\section*{Lower bounds on autocorrelation times: limits and scaling}

In a chain that obeys detailed balance, the mean squared change of an observable in one Monte Carlo step sets a lower bound on its integrated autocorrelation time. For the Ising model below, this bound lets static critical exponents limit the dynamic exponent of the order parameter under single-spin flips and that of the energy under Swendsen--Wang updates.

\subsection*{Premises and the Rayleigh--Jensen bound}

Take a stationary, irreducible, aperiodic Markov chain on a finite state space, whose transition matrix $P$ obeys detailed balance with a distribution $\pi$. Let $A$ be a real observable with $\operatorname{Var}A>0$ and $\rho(t)$ its normalised autocorrelation function at a lag of $t$ steps. Our convention for the integrated autocorrelation time is
\begin{equation}
\tau_A=\frac12+\sum_{t=1}^{\infty}\rho(t),
\end{equation}
so independent samples have $\tau_A=1/2$.

Detailed balance makes $P$ self-adjoint in the $\pi$-weighted scalar product. Expanding $A-\langle A\rangle$ in its eigenvectors gives $\rho(t)=\sum_k w_k\lambda_k^t$, with $|\lambda_k|<1$, $w_k\ge0$ and $\sum_k w_k=1$. Define the rates $x_k=1-\lambda_k>0$ and let a bar denote the average with weights $w_k$. The geometric series gives $\tau_A+1/2=\overline{1/x}$, while $1-\rho(1)=\bar x$. Expanding the square verifies the identity
\begin{equation}\label{eq:jensen}
\overline{1/x}-\frac{1}{\bar x}=\frac{1}{\bar x^2}\,\overline{(x-\bar x)^2/x}\;\ge0,
\end{equation}
which is Jensen's inequality for $1/x$ with its remainder. By stationarity the one-step change $\Delta A$ obeys $\langle(\Delta A)^2\rangle=2[1-\rho(1)]\operatorname{Var}A$. Therefore
\begin{equation}\label{eq:bound}
\tau_A\ge\tau_{\mathrm B}\equiv\frac{1}{1-\rho(1)}-\frac12=\frac{2\operatorname{Var}A}{\langle(\Delta A)^2\rangle}-\frac12 .
\end{equation}
By \eqref{eq:jensen}, equality holds if and only if all modes of nonzero weight share one rate.

The Rayleigh quotient $\rho(1)=\bar\lambda$ cannot exceed $\lambda_*$, the largest modulus among the nonstationary eigenvalues. For $\rho(1)>0$ the exponential time $\tau_{\exp}=-1/\ln\lambda_*$ thus obeys
\begin{equation}
\tau_{\exp}\ge\left[\ln\frac{2\tau_{\mathrm B}+1}{2\tau_{\mathrm B}-1}\right]^{-1}=\tau_{\mathrm B}-\frac{1}{12\tau_{\mathrm B}}+O(\tau_{\mathrm B}^{-3}),
\end{equation}
so a divergence of $\tau_{\mathrm B}$ carries over to $\tau_{\exp}$.

\subsection*{Dimensionless parameters of a chain}

\paragraph{Step size.} Both $\operatorname{Var}A$ and $\langle(\Delta A)^2\rangle$ have the dimension of $A^2$. The bound is therefore a pure number of steps, unchanged by a shift or rescaling of $A$. When one step nearly decorrelates $A$, it reads $\tau_{\mathrm B}=1/2+\rho(1)+O(\rho(1)^2)$. For small steps it grows as the inverse square of the root-mean-square step, and the constant $-1/2$ is the whole correction. We place the crossover at $\rho(1)=1/3$, where $\tau_{\mathrm B}$ is twice the value for independent samples.

\paragraph{Spread of rates.} For two modes with weights $w$ and $1-w$ and a ratio of rates $r\ge1$,
\begin{equation}\label{eq:two}
\frac{\tau_A+1/2}{\tau_{\mathrm B}+1/2}=\bar x\,\overline{1/x}=1+w(1-w)\frac{(r-1)^2}{r}.
\end{equation}
Near $r=1$ the excess over unity is $w(1-w)(r-1)^2$, of second order in the spread. At large $r$ the ratio is $w(1-w)r+1-2w(1-w)+O(1/r)$, and the growing term reaches unity at $r=1/[w(1-w)]$. The ratio is unbounded, so $\tau_{\mathrm B}$ sets no upper limit on $\tau_A$.

\paragraph{Run length.} The mean $A_n$ of $n$ successive samples has the variance $n^{-2}\operatorname{Var}A\sum_{t,t'}\rho(|t-t'|)$. Summing mode by mode,
\begin{equation}\label{eq:run}
\frac{\operatorname{Var}A_n}{\operatorname{Var}A}=\frac{2\tau_A}{n}-\frac{2}{n^2}\sum_k w_k\frac{\lambda_k(1-\lambda_k^n)}{(1-\lambda_k)^2}.
\end{equation}
For long runs the first term leads; for one slow mode with $n\gg\tau_A\gg1$ its relative correction is $-\tau_A/n$. For short runs, with $nx_k\ll1$ for every contributing mode, inserting $\rho(t)\simeq1-t\bar x$ in the double sum gives $1-(n^2-1)\bar x/(3n)$. The leading terms of the two regimes cross at $n=2\tau_A$.

\subsection*{A model of ordering in $\beta$-brass}

Take a body-centred cubic lattice of $L^3$ cubic cells, with $L\ge3$, periodic boundaries, $N=2L^3$ sites and $q=8$ neighbours per site. Set $\sigma_i=+1$ for Cu and $-1$ for Zn, and give each nearest-neighbour pair the energy $J\sigma_i\sigma_j$ with $J>0$. Sites may change species at zero chemical-potential difference, so the mean composition is equiatomic. Defining $s_i=\sigma_i$ on the cube corners and $s_i=-\sigma_i$ on the cube centres gives the Ising model
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j,\qquad M=\sum_i s_i ,
\end{equation}
where $M$ measures the sublattice order and $\langle M\rangle=0$ by symmetry. We assume $J=10$~meV and a cell edge $\ell=0.3$~nm; all numbers below belong to this model and not to the real alloy.

The weights $e^{-H/k_BT}$ depend on $J$ and $T$ through $K=J/k_BT$, and $\ell$ does not enter them. For each update rule below, an autocorrelation time is thus a function of the two pure numbers $K$ and $L$. The dimensionless susceptibility and heat capacity per site are
\begin{equation}
\chi=\frac{\langle M^2\rangle}{N},\qquad C_H=\frac{\operatorname{Var}H}{N(k_BT)^2}.
\end{equation}

\subsection*{Single-spin flips}

One step picks a site uniformly at random and flips it with a probability that obeys detailed balance. A sweep is $N$ steps, and $\hat\tau=\tau/N$ denotes a time in sweeps. An accepted flip changes $M$ by $\pm2$, so $\langle(\Delta M)^2\rangle=4a$, where $a\le1$ is the mean acceptance. Equation~\eqref{eq:bound} becomes
\begin{equation}\label{eq:flip}
\hat\tau_M\ge\frac{\chi}{2a}-\frac{1}{2N}.
\end{equation}

Equation~\eqref{eq:bound} also applies to the observable $M^2$. A step from $M$ to $M'$ has $(M'^2-M^2)^2\le4(M+M')^2\le8(M^2+M'^2)$, whose average is $16\langle M^2\rangle$. With $U=\langle M^4\rangle/\langle M^2\rangle^2$ this gives $\hat\tau_{M^2}\ge(U-1)\chi/8-1/(2N)$.

Now choose the heat-bath rule, which redraws $s_i$ with probabilities $(1\pm\tanh Kh_i)/2$, where $h_i$ is the sum of the neighbouring spins. At given neighbours the old and new spins are independent draws from this distribution, so they differ with probability $\frac12\operatorname{sech}^2Kh_i$. Hence
\begin{equation}\label{eq:hb}
\hat\tau_M\ge\Phi-\frac{1}{2N},\qquad \Phi=\frac{\chi}{\langle\operatorname{sech}^2Kh_i\rangle}\ge\chi .
\end{equation}

\paragraph{Small $K$.} In the high-temperature expansion in $v=\tanh K$, each self-avoiding path of $l$ bonds contributes $v^l$ to the correlation of its end spins, and closed loops start at $v^4$. Counting paths gives $\chi=1+qv+q(q-1)v^2+O(v^3)$. Two neighbours of a site share no bond, so $\langle h_i^2\rangle=q+O(K^2)$ and $\langle\operatorname{sech}^2Kh_i\rangle=1-qK^2+O(K^4)$. The quotient is
\begin{equation}
\Phi=1+qK+q^2K^2+O(K^3).
\end{equation}
At $K=0$, $M$ is an eigenvector with rate $1/N$, and the bound is an equality. The first correction equals the leading term at $K=1/q$, or $T=928$~K.

\paragraph{Large $K$ at fixed $L$.} A reversed spin in either ground state breaks $q$ bonds and has the relative weight $e^{-2qK}$, so $\chi=N[1+O(e^{-2qK})]$. A site with aligned neighbours has $\operatorname{sech}^2qK\simeq4e^{-2qK}$. With probability $qe^{-2qK}$, to leading order, one neighbour is reversed and this value becomes $4e^{-2(q-2)K}$. Thus
\begin{equation}
\Phi=\frac N4\,e^{2qK}\left[1-qe^{-2(q-2)K}+O(e^{-2qK})\right].
\end{equation}
The factor $N$ comes from the variance between the two ordered states, and the exponential from the low acceptance. The correction equals the leading term at $K=\ln q/[2(q-2)]$, or $T=670$~K.

\subsection*{Swendsen--Wang updates: the Li--Sokal bound}

Call a bond satisfied when $s_i=s_j$. Let $S$ be the number of satisfied bonds and $f=2\langle S\rangle/(qN)$ their mean fraction. Since $H=-J(2S-qN/2)$, we have $C_H=K^2\operatorname{Var}(2S)/N$.

One update, at $K>0$, occupies each satisfied bond with probability $p=1-e^{-2K}$ and then gives each connected cluster a random sign. The two half-steps are the conditional draws of the Edwards--Sokal joint distribution of spins and bonds. Two successive bond configurations are therefore independent and identically distributed given the spins between them. Their joint probability is symmetric, so the chain of bond configurations is reversible.

Given the spins, the number $B$ of occupied bonds is binomial with mean $pS$ and variance $p(1-p)S$. The law of total variance and the conditional independence give
\begin{equation}
\operatorname{Var}B=p^2\operatorname{Var}S+p(1-p)\langle S\rangle,\qquad
\langle(\Delta B)^2\rangle=2p(1-p)\langle S\rangle .
\end{equation}
Inserting these in \eqref{eq:bound} bounds the integrated time $\tau_{\mathrm{bond}}$ of $B$:
\begin{equation}\label{eq:ls}
\tau_{\mathrm{bond}}\ge\frac12+y,\qquad
y=\frac{p\operatorname{Var}S}{(1-p)\langle S\rangle}=\frac{e^{2K}-1}{2qK^2f}\,C_H .
\end{equation}

To pass to the energy, replace $B$ at each end of a lag $t\ge1$ by its conditional mean $pS$ in the adjacent spin configuration inside the interval. These two spin configurations lie $t-1$ updates apart, and $p^2\operatorname{Var}S/\operatorname{Var}B=y/(1+y)$. Hence $\rho_{\mathrm{bond}}(t)=\rho_H(t-1)\,y/(1+y)$. Summing over $t$ and using \eqref{eq:ls},
\begin{equation}\label{eq:energy}
\tau_{\mathrm{bond}}-\frac12=\frac{y}{1+y}\left(\tau_H+\frac12\right),\qquad \tau_H\ge\frac12+y .
\end{equation}

\paragraph{Small $K$.} The partition function $Z$ has the loop expansion
\begin{equation}
\frac{\ln Z}{N}=\ln2+\frac q2\ln\cosh K+n_4v^4+O(v^6),
\end{equation}
where $n_4$ counts four-bond loops per site. Each step moves by half a cell along all three axes, so $\binom{4}{2}^3$ four-step walks return to their start. Of these, $q(2q-1)$ retrace their bonds, and each loop is counted 8 times, leaving $n_4=12$. Differentiating with $q=8$ gives $f=(1+v)/2+O(K^3)$ and $C_H=\frac{q}{2}K^2[\operatorname{sech}^2K+3n_4K^2+O(K^4)]$. Therefore
\begin{equation}
y=K+\left(3n_4-\tfrac13\right)K^3+O(K^4).
\end{equation}
The cubic term equals the linear one at $K=0.167$.

\paragraph{Large $K$ at fixed $L$.} Isolated reversed spins give $\operatorname{Var}S\simeq q^2Ne^{-2qK}$ with $\langle S\rangle\simeq qN/2$, and a reversed pair of neighbours breaks $2q-2$ bonds. Thus
\begin{equation}
y=2q\,e^{-2(q-1)K}\left[1-e^{-2K}+O(e^{-2(q-2)K})\right].
\end{equation}
The cluster bound returns to $1/2$ at both ends of the temperature axis, whereas $\Phi$ diverges at large $K$.

\subsection*{The critical region}

We take as premises, at the critical coupling $K_c$ and large $L$, the finite-size scaling forms
\begin{equation}\label{eq:fss}
\chi=\chi_0L^{\gamma/\nu},\qquad C_H=c_0L^{\alpha/\nu}+c_1,
\end{equation}
with $\chi_0,c_0>0$ and the hyperscaling relation $\alpha=2-3\nu>0$. Define the dynamic exponents by $\hat\tau_M\propto L^{z_{\mathrm{flip}}}$ and $\tau_H\propto L^{z_{\mathrm{SW}}}$ at $K_c$. Because $a\le1$ and $f\le1$, equations \eqref{eq:flip}, \eqref{eq:ls} and \eqref{eq:energy} give
\begin{equation}
z_{\mathrm{flip}}\ge\frac{\gamma}{\nu},\qquad z_{\mathrm{SW}}\ge\frac{\alpha}{\nu}.
\end{equation}
The first inequality also holds for $M^2$ if $U$ tends to a limit above unity.

For the three-dimensional Ising class we assume $\nu=0.63$ and $\gamma=1.24$, so that $z_{\mathrm{flip}}\ge1.97$ and $z_{\mathrm{SW}}\ge0.175$. We further assume $K_c=0.157$, $\chi_0=2$, $c_0=2$ and $c_1=-1.5$. The model then orders at $T_c=739$~K, between the two crossover temperatures found for $\Phi$.

\paragraph{Crossover in temperature.} For small $\theta=(T-T_c)/T_c>0$ in an infinite lattice, assume $\chi=\Gamma\theta^{-\gamma}$ with $\Gamma=1$. The floor $\chi$ in \eqref{eq:hb} follows this power until it meets the finite-size value in \eqref{eq:fss}, at
\begin{equation}
\theta_\times=(\Gamma/\chi_0)^{1/\gamma}L^{-1/\nu}.
\end{equation}
Temperature controls the floor for $\theta\gg\theta_\times$, and size controls it for $\theta\ll\theta_\times$.

\paragraph{Crossover in size.} Using $f\le1$ at $K_c$ gives $\tau_H\ge F(L)=1/2+\kappa C_H$, with $\kappa=(e^{2K_c}-1)/(2qK_c^2)=0.935$. The local exponent of this floor is
\begin{equation}
z_F=\frac{d\ln F}{d\ln L}=\frac{\alpha/\nu}{1+\delta},\qquad
\delta=\frac{1/2+\kappa c_1}{\kappa c_0}\,L^{-\alpha/\nu}.
\end{equation}
At large $L$ this is $(\alpha/\nu)[1-\delta+O(\delta^2)]$. Our parameters make $\delta$ negative, so $z_F$ approaches $\alpha/\nu$ from above. The excess falls to $10$ per cent at $L=1.4 \times 10^{4}$, far beyond the sizes in the table.

The local exponent $z_F$ is plotted against $L$ together with its first-order form $(\alpha/\nu)(1-\delta)$, for $K_c=0.157$, $c_0=2$, $c_1=-1.5$ and $\nu=0.63$. Both curves fall towards $\alpha/\nu=0.175$, with the first-order form lying below the full one, and the vertical line marks the excess of $10$ per cent. Because $\delta$ decays only as $L^{-\alpha/\nu}$, the approach takes several decades in $L$.

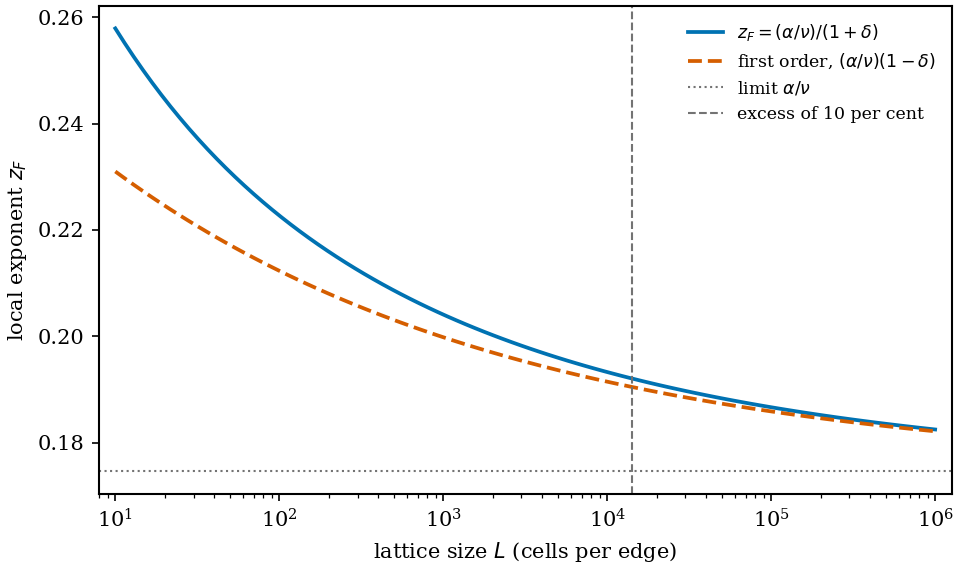

\subsection*{Numbers for the model alloy}

The table applies \eqref{eq:fss} at $T_c$. It lists the heat-bath floor $\chi-1/(2N)$ on $\hat\tau_M$ in sweeps, the floor $F$ on $\tau_H$ in cluster updates, and the width $T_c\theta_\times$ of the size-controlled window.

\begin{center}
\begin{tabular}{cccccc}
$L$ & $L\ell$ (nm) & $\chi-1/(2N)$ & $F$ & $z_F$ & $T_c\theta_\times$ (K)\\
\hline
$16$ & $4.80$ & $469$ & $2.13$ & $0.249$ & $5.18$\\
$64$ & $19.2$ & $7180$ & $2.96$ & $0.228$ & $0.574$\\
$256$ & $76.8$ & $1.10 \times 10^{5}$ & $4.02$ & $0.214$ & $0.0636$
\end{tabular}
\end{center}

By the long-run limit of \eqref{eq:run}, a standard error of $\epsilon\sqrt{\operatorname{Var}A}$ requires $n=2\tau_A/\epsilon^2$ steps. For $\epsilon=0.01$ and $L=64$, this means at least $1.4 \times 10^{8}$ heat-bath sweeps for $M$, and at least $5.9 \times 10^{4}$ cluster updates for $H$. By \eqref{eq:two}, these lengths are necessary but need not be sufficient.

A sweep and a cluster update each visit of order $L^3$ sites. At $T_c$ and fixed $\epsilon$ the work therefore grows at least as $L^{3+\gamma/\nu}$ for $M$ with single flips and $L^{3+\alpha/\nu}$ for $H$ with Swendsen--Wang updates. At large $L$, doubling the edge multiplies these two floors by $31$ and $9.0$, respectively.